\section*{Question}

An n-type gallium nitride wafer is planarised photoelectrochemically under light of vacuum wavelength 325~nm. The depth $x$ is measured from the electrolyte interface at $x=0$ into the wafer. Photons enter through this interface at the rate $P$ per unit area, counted after reflection, and all are absorbed in the wafer. The absorption coefficient is $\alpha$, the depletion width $W$, the hole diffusion length $L_p$, the molar mass $M$ and the mass density $\rho$. The removal of one formula unit consumes $z=3$ holes:
\begin{equation}
\mathrm{GaN}+3\,\mathrm{h}^{+}\longrightarrow \mathrm{Ga}^{3+}+\frac{1}{2}\,\mathrm{N}_2 .
\label{eq:reaction}
\end{equation}

\begin{enumerate}
\item[(a)] Show from the steady hole density that the hole-limited recession rate is
\begin{equation}
v=\frac{MP}{\rho N_A z}\left[1-\frac{e^{-\alpha W}}{1+\alpha L_p}\right].
\label{eq:result}
\end{equation}
\hfill [8 marks]
\item[(b)] Obtain the same rate from the fate of single holes, without solving for a density. \hfill [8 marks]
\item[(c)] Evaluate the rate for a model wafer with the formula mass of GaN. The irradiance that enters the wafer is 100~W\,m$^{-2}$. The assumed parameters are $\rho=$~6~g\,cm$^{-3}$, $\alpha=$~0.01~nm$^{-1}$, $W=$~100~nm and $L_p=$~50~nm. \hfill [4 marks]
\item[(d)] State what each route assumes. \hfill [5 marks]
\end{enumerate}

\section*{Common starting point}

Each absorbed photon creates one electron--hole pair. The photon flux at depth $x$ is $Pe^{-\alpha x}$, so the generation rate per unit volume is
\begin{equation}
G(x)=\alpha P e^{-\alpha x},\qquad \int_0^\infty G(x)\,dx=P .
\label{eq:generation}
\end{equation}
In the depletion layer, $0<x<W$, the field carries every hole to the interface without recombination. In the neutral region, $x>W$, there is no field. Holes there diffuse with coefficient $D$ and recombine with lifetime $\tau$, and $L_p=\sqrt{D\tau}$. The equilibrium hole density is set to zero. Carrier transport is calculated with the interface at rest.

Let $\Phi$ be the number of holes that reach the interface per unit area and time. Every one of them is used in reaction (\ref{eq:reaction}), and no other process removes material. The number of formula units removed per unit area and time is then $\Phi/z$. Each occupies the volume $M/(\rho N_A)$, which gives
\begin{equation}
v=\frac{M}{\rho N_A}\,\frac{\Phi}{z}.
\label{eq:faraday}
\end{equation}
Both derivations have to supply $\Phi$.

\section*{(a) First derivation: the steady hole density}

\textbf{Depletion layer.} All holes generated here arrive at the interface. Their contribution is
\begin{equation}
\Phi_1=\int_0^W \alpha P e^{-\alpha x}\,dx=P\left(1-e^{-\alpha W}\right).
\label{eq:phi1}
\end{equation}

\textbf{Neutral region.} Put $s=x-W$ and $g=\alpha P e^{-\alpha W}$, so that the generation rate is $g\,e^{-\alpha s}$. The steady balance of diffusion, recombination and generation for the hole density $p(s)$ reads
\begin{equation}
D\frac{d^2p}{ds^2}-\frac{p}{\tau}+g\,e^{-\alpha s}=0,\qquad s>0 .
\label{eq:balance}
\end{equation}
The field removes holes at once when they reach the depletion edge, hence $p(0)=0$. Deep in the wafer the generation vanishes, hence $p\to0$ as $s\to\infty$.

Take first $\alpha L_p\neq1$. The trial function $Ce^{-\alpha s}$ satisfies equation (\ref{eq:balance}) if
\begin{equation}
C\left(D\alpha^2-\frac{1}{\tau}\right)=-g
\quad\Longrightarrow\quad
C=\frac{g\tau}{1-\alpha^2L_p^2}.
\end{equation}
The solutions of the homogeneous equation are $e^{-s/L_p}$ and $e^{s/L_p}$. The condition at infinity excludes the second, and $p(0)=0$ gives the first the coefficient $-C$. Therefore
\begin{equation}
p(s)=\frac{g\tau}{1-\alpha^2L_p^2}\left(e^{-\alpha s}-e^{-s/L_p}\right).
\label{eq:density}
\end{equation}

The flux towards the interface points along $-x$. By Fick's law it equals $+D\,dp/ds$, taken at $s=0$:
\begin{equation}
\Phi_2=\frac{gD\tau}{1-\alpha^2L_p^2}\left(\frac{1}{L_p}-\alpha\right)
=\frac{gL_p(1-\alpha L_p)}{(1-\alpha L_p)(1+\alpha L_p)}
=P\,\frac{\alpha L_p}{1+\alpha L_p}\,e^{-\alpha W}.
\label{eq:phi2}
\end{equation}

For $\alpha L_p=1$ the solution that meets both boundary conditions is
\begin{equation}
p(s)=\frac{g\tau s}{2L_p}\,e^{-s/L_p}.
\end{equation}
Its slope at $s=0$ gives $\Phi_2=gL_p/2$, which is the value of equation (\ref{eq:phi2}) at $\alpha L_p=1$. The expression for $\Phi_2$ thus holds for every positive $\alpha L_p$.

\textbf{Sum.} Adding the two contributions gives
\begin{equation}
\Phi=\Phi_1+\Phi_2
=P\left[1-e^{-\alpha W}\left(1-\frac{\alpha L_p}{1+\alpha L_p}\right)\right]
=P\left[1-\frac{e^{-\alpha W}}{1+\alpha L_p}\right].
\label{eq:gaertner}
\end{equation}
This is the Gaertner collection law. Inserting it into equation (\ref{eq:faraday}) yields equation (\ref{eq:result}).

\section*{(b) Second derivation: the fate of a single hole}

\textbf{First arrival.} Consider a hole created at distance $s$ behind the depletion edge. Its displacement along the depth axis after time $t$ is Gaussian with mean zero and variance $2Dt$. Let $A(t)$ be the probability that the path has touched the edge by time $t$ when recombination is disregarded. Continue each path past the edge as a free random walk. This leaves the time of first contact unchanged.

Every path that lies beyond the edge at time $t$ has touched it. By symmetry, a path that has touched the edge is equally likely to lie on either side of it at time $t$. Hence $A(t)$ is twice the probability of lying beyond the edge:
\begin{equation}
A(t)=2\int_s^\infty\frac{e^{-y^2/(4Dt)}}{\sqrt{4\pi Dt}}\,dy
=\mathrm{erfc}\!\left(\frac{s}{\sqrt{4Dt}}\right).
\label{eq:arrival}
\end{equation}

\textbf{Survival.} The hole is still present after time $t$ with probability $e^{-t/\tau}$, independently of its path. The probability that it reaches the edge before it recombines is
\begin{equation}
h(s)=\int_0^\infty e^{-t/\tau}\,\frac{dA}{dt}\,dt .
\label{eq:hdef}
\end{equation}
Substitute $u=s/\sqrt{4Dt}$ and define $b=s/(2L_p)$. Then $t/\tau=b^2/u^2$ and $dA=-(2/\sqrt{\pi})\,e^{-u^2}du$. As $t$ runs from $0$ to $\infty$, $u$ runs from $\infty$ to $0$, so
\begin{equation}
h=\frac{2}{\sqrt{\pi}}\,J(b),\qquad
J(b)=\int_0^\infty e^{-u^2-b^2/u^2}\,du .
\label{eq:jdef}
\end{equation}

For $b>0$, differentiation under the integral followed by the substitution $w=b/u$ gives
\begin{equation}
\frac{dJ}{db}=-2b\int_0^\infty\frac{e^{-u^2-b^2/u^2}}{u^2}\,du
=-2\int_0^\infty e^{-w^2-b^2/w^2}\,dw=-2J .
\end{equation}
With $J(0)=\sqrt{\pi}/2$ this integrates to $J(b)=(\sqrt{\pi}/2)\,e^{-2b}$. The collection probability is therefore
\begin{equation}
h(s)=e^{-s/L_p}.
\label{eq:hresult}
\end{equation}

\textbf{Counting the losses.} A hole can be lost if its photon passes the depletion layer, which happens with probability $e^{-\alpha W}$. For such a photon the further absorption depth $s$ has the probability density $\alpha e^{-\alpha s}$. The probability that the resulting hole recombines is
\begin{equation}
\int_0^\infty \alpha e^{-\alpha s}\left(1-e^{-s/L_p}\right)ds
=1-\frac{\alpha}{\alpha+1/L_p}
=\frac{1}{1+\alpha L_p}.
\label{eq:loss}
\end{equation}
The fraction of all holes lost is the product $e^{-\alpha W}/(1+\alpha L_p)$. Under steady illumination the mean arrival rate is $P$ times the fraction that survives:
\begin{equation}
\Phi=P\left[1-\frac{e^{-\alpha W}}{1+\alpha L_p}\right].
\end{equation}
Equation (\ref{eq:faraday}) again gives equation (\ref{eq:result}).

\section*{(c) Rate for the model wafer}

With atomic masses of 69.723~amu for Ga and 14.007~amu for N, the molar mass is $M=$~83.73~g\,mol$^{-1}$. A photon carries the energy $hc/\lambda$, so the irradiance $S$ that enters the wafer corresponds to
\begin{equation}
P=\frac{S\lambda}{hc},
\end{equation}
which is 164 photons per nm$^2$ and second. If every hole were collected, the rate would be
\begin{equation}
v_0=\frac{MP}{\rho N_A z},
\end{equation}
with the value 1.26~nm\,s$^{-1}$. The collected fraction is 0.755, and the recession rate of the model wafer is $v=$~0.954~nm\,s$^{-1}$. The hole budget, expressed as recession rates, is:

\begin{center}
\begin{tabular}{lc}
Origin or fate of the holes & Rate (nm\,s$^{-1}$)\\
\hline
Collected from the depletion layer & 0.799\\
Collected from the neutral region & 0.155\\
Lost by recombination & 0.310\\
\end{tabular}
\end{center}

The first two entries add up to $v$, and all three to $v_0$.

The effect of the field follows from setting $W=0$ with the other premises unchanged. The rate becomes $v_0\alpha L_p/(1+\alpha L_p)$, or 0.421~nm\,s$^{-1}$. The depletion layer of the model wafer thus raises the removal rate by a factor of 2.26.

The plot below shows the recession rate $v$ against the depletion width $W$ for three diffusion lengths, with $\alpha=$~0.01~nm$^{-1}$ and the entering irradiance of 100~W\,m$^{-2}$ held fixed. A longer diffusion length matters most when the depletion layer is thin. As $W$ grows, fewer photons pass the depletion layer, so the curves draw together and approach the full-collection rate $v_0$.

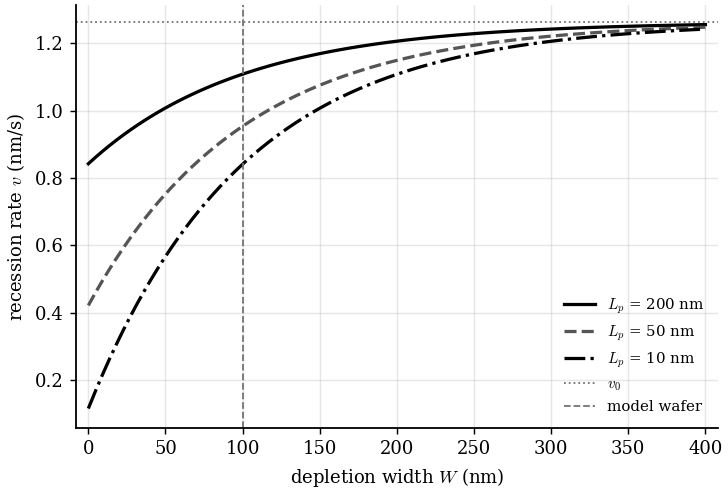

\section*{(d) What each route assumes}

\textbf{Both routes} use the following premises:
\begin{itemize}
\item Absorption is exponential with one coefficient $\alpha$, the wafer absorbs all entering photons, and each photon creates one pair.
\item The problem is one-dimensional, illumination is steady, and $W$, $D$ and $\tau$ are constant.
\item No hole recombines in the depletion layer or at the interface. The neutral region is free of field and extends to infinite depth.
\item Equilibrium holes are left out, and the motion of the interface is left out of the transport problem.
\item Each hole that arrives is used in dissolution, with $z=3$. The supply of holes, not the chemistry or the transport of products, sets the rate.
\end{itemize}

\textbf{Route (a)} describes the holes by a continuous, steady density. It assumes Fick's law, a recombination rate $p/\tau$ proportional to that density, and the boundary values $p=0$ at the depletion edge and at infinite depth.

\textbf{Route (b)} describes the holes one at a time. It assumes independent random walks with symmetric Gaussian displacements, an exponentially distributed lifetime that does not depend on the path, and certain collection at the first contact with the depletion edge. The last assumption takes the place of the condition $p=0$ at that edge in route (a).